## The floating sheath on a ceramic ring: a wrong conductance and its repair

**Lecturer:** Your attempt is wrong, so let us fix the premises and then find the fault. A ceramic ring faces an H₂ microwave plasma. Its face, of area $A$, absorbs the charged particles that reach it, emits none and draws no steady current. The sheath is planar and collisionless, with thickness $s$ and capacitance $C=\varepsilon_0A/s$.

At the sheath edge, electrons and cold, singly charged ions each have density $n_s$. The electrons, of mass $m$, are Maxwellian at temperature $T_e$ and follow the potential instantaneously. The ions, of mass $M$, enter at the Bohm speed $u_B=\sqrt{kT_e/M}$, and their current is held fixed at every frequency considered. The microwaves enter the model through $n_s$ and $T_e$.

**Student:** I take $e>0$, call $V<0$ the potential of the face relative to the sheath edge, and count current as positive from face to plasma. Integrating the flux of electrons that can climb the barrier gives

$$I(V)=I_{es}\exp\left(\frac{eV}{kT_e}\right)-I_i,\qquad (1)$$

with the saturation currents

$$I_{es}=en_sA\sqrt{\frac{kT_e}{2\pi m}},\qquad I_i=en_sAu_B.$$

### The wrong attempt

**Student:** I will label the disputed results W. A ripple $\delta V\propto\exp(i\omega t)$, with $|\delta V|\ll kT_e/e$, sees the sheath admittance $Y=G+i\omega C$, where $G=dI/dV$. The ion current is constant, so the derivative acts on the electron term:

$$G_W=\frac{eI_{es}}{kT_e}.\qquad \text{(W1, wrong)}$$

Conduction and displacement currents have equal amplitudes at the corner $\omega=G/C$. With $\lambda_D=\sqrt{\varepsilon_0kT_e/(n_se^2)}$ and $\omega_{pe}=\sqrt{n_se^2/(\varepsilon_0m)}$, I get

$$\omega_W=\frac{\omega_{pe}}{\sqrt{2\pi}}\,\frac{s}{\lambda_D}.\qquad \text{(W2, wrong)}$$

The dimensions are right. What gives it away?

### The symptom

**Lecturer:** Take a model with assumed values $n_s$ = 5 × 10¹⁶ m⁻³, $kT_e$ = 2 eV, $s$ = 0.2 mm and $A$ = 100 cm². Assume the ions are H₃⁺, of mass 3 amu. On the floating face the electron current equals $I_i$, here 0.642 A. Lower the potential by $kT_e/(10e)$. What electron current does your conductance leave?

**Student:** It leaves $I_i(1-r/10)$, where

$$r=\frac{I_{es}}{I_i}=\sqrt{\frac{M}{2\pi m}}.$$

Here $r$ = 29.5, so I get −1.25 A. That is negative, but perhaps the step is too large for linearisation.

**Lecturer:** Equation (1) multiplies the electron current by $\exp(-1/10)$, leaving 0.581 A. Your negative value would require the ring to emit electrons, which we excluded. A smaller step does not rescue it. For a step $xkT_e/e$, your predicted change divided by the change from (1) is $rx/[1-\exp(-x)]$, which tends to $r$ as $x\to0$. A correct slope would give 1.

### The faulty line

**Student:** But I differentiated the exponential correctly.

**Lecturer:** You evaluated the derivative at the wrong potential. Line (W1) is the slope of (1) as $V\to0$, where the barrier vanishes and the electron current saturates. The ring sits at the floating potential, where the barrier turns back all but a fraction $1/r$ of the incoming electron flux. Line (W2) inherits that error.

### The mended derivation

**Lecturer:** Find the operating point first. Setting $I(V_f)=0$ gives

$$I_{es}\exp\left(\frac{eV_f}{kT_e}\right)=I_i,\qquad V_f=-\frac{kT_e}{e}\ln r,$$

which is −6.77 V in our model. The slope there is

$$G=\frac{e}{kT_e}I_{es}\exp\left(\frac{eV_f}{kT_e}\right)=\boxed{\frac{eI_i}{kT_e}}.\qquad (2)$$

For the same downward step, (2) leaves $9I_i/10$, or 0.578 A, a positive current.

**Student:** I still object. The ion current does not respond to the ripple, so how can it set the conductance?

**Lecturer:** The electrons respond, in proportion to the electron current already flowing. The face charges until that current equals $I_i$, so the ions fix its size.

Now divide (2) by $C$. With $\omega_{pi}=\sqrt{n_se^2/(\varepsilon_0M)}$ we have $u_B=\omega_{pi}\lambda_D$, and therefore

$$\omega_c=\frac{G}{C}=\frac{n_se^2u_Bs}{\varepsilon_0kT_e}=\frac{u_Bs}{\lambda_D^2}=\boxed{\omega_{pi}\frac{s}{\lambda_D}}.\qquad (3)$$

Since $Y=G(1+i\omega/\omega_c)$, the current leads the voltage by $\arctan(\omega/\omega_c)$. The sheath is mainly resistive below $\omega_c$ and mainly capacitive above it.

**Student:** May I use the density at the plasma centre in (3)?

**Lecturer:** No. Both $\omega_{pi}$ and $\lambda_D$ came from the flux at the sheath edge. At fixed $s$ and $T_e$, (3) is proportional to density, so substituting a central density $n_0$ multiplies it by $n_0/n_s$.

### The size of the error

**Student:** For the model ring, $\lambda_D$ = 0.0470 mm, $\omega_{pi}/2\pi$ = 27.1 MHz and $C$ = 443 pF. The two calculations give:

| Sheath quantity | Wrong attempt | Mended result |
|---|---|---|
| Conductance (S) | 9.48 | 0.321 |
| Corner frequency $\omega/2\pi$ (GHz) | 3.41 | 0.115 |
| Phase lead at 300 MHz (degrees) | 5.0 | 68.9 |

At that ripple frequency I would have called a mainly capacitive sheath mainly resistive. Could different assumed values remove the discrepancy?

**Lecturer:** The conductance and the corner frequency are both too large by

$$\frac{G_W}{G}=\frac{\omega_W}{\omega_c}=\sqrt{\frac{M}{2\pi m}},$$

in which density, temperature, area and thickness have cancelled. The factor is 29.5 for H₃⁺, and it is still 17.1 if the ions are protons.

The two phase curves have the same shape, but yours lies too high in frequency by the factor 29.5, crossing 45° at 3.41 GHz instead of 0.115 GHz. They show the lead of the current over the voltage against ripple frequency for the model ring with H₃⁺ ions, at fixed $n_s$, $T_e$ and $s$. Everywhere between the two corners, including our ripple at 300 MHz, the sheath is mainly capacitive while your attempt calls it mainly resistive.

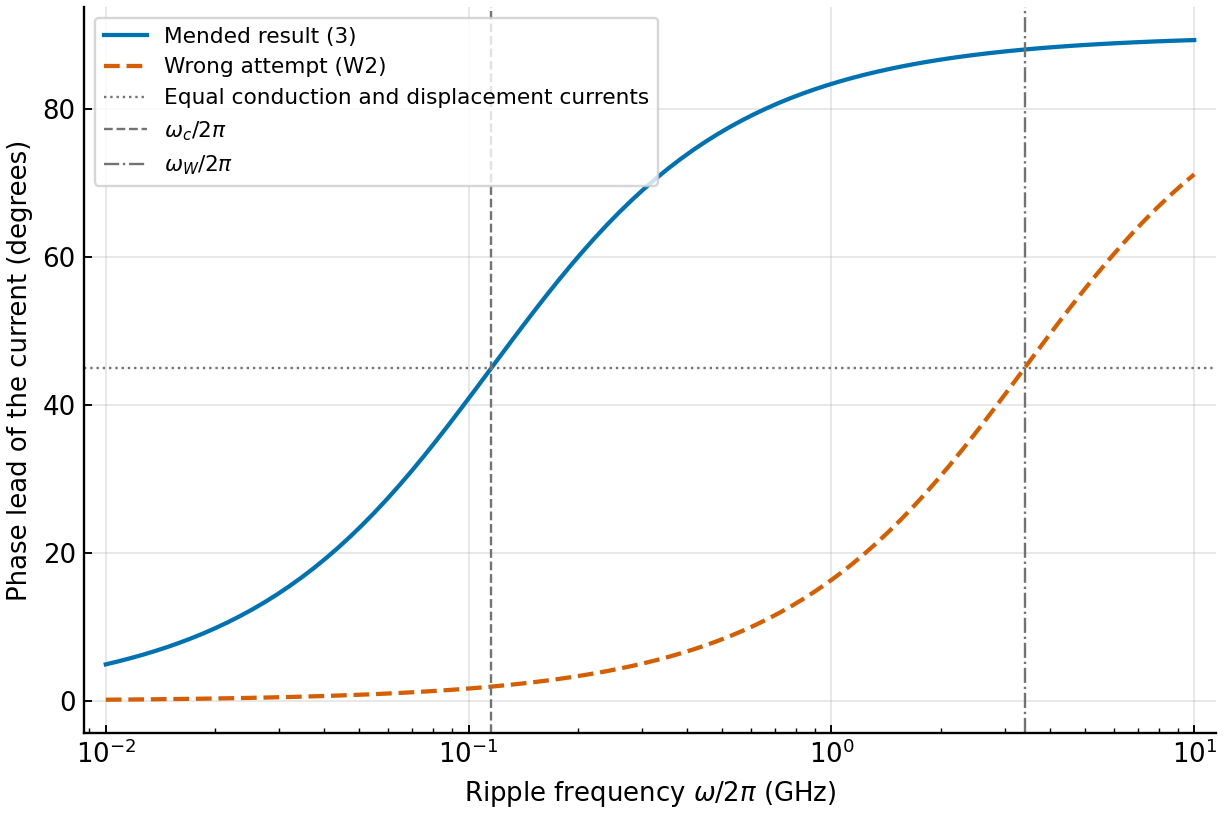

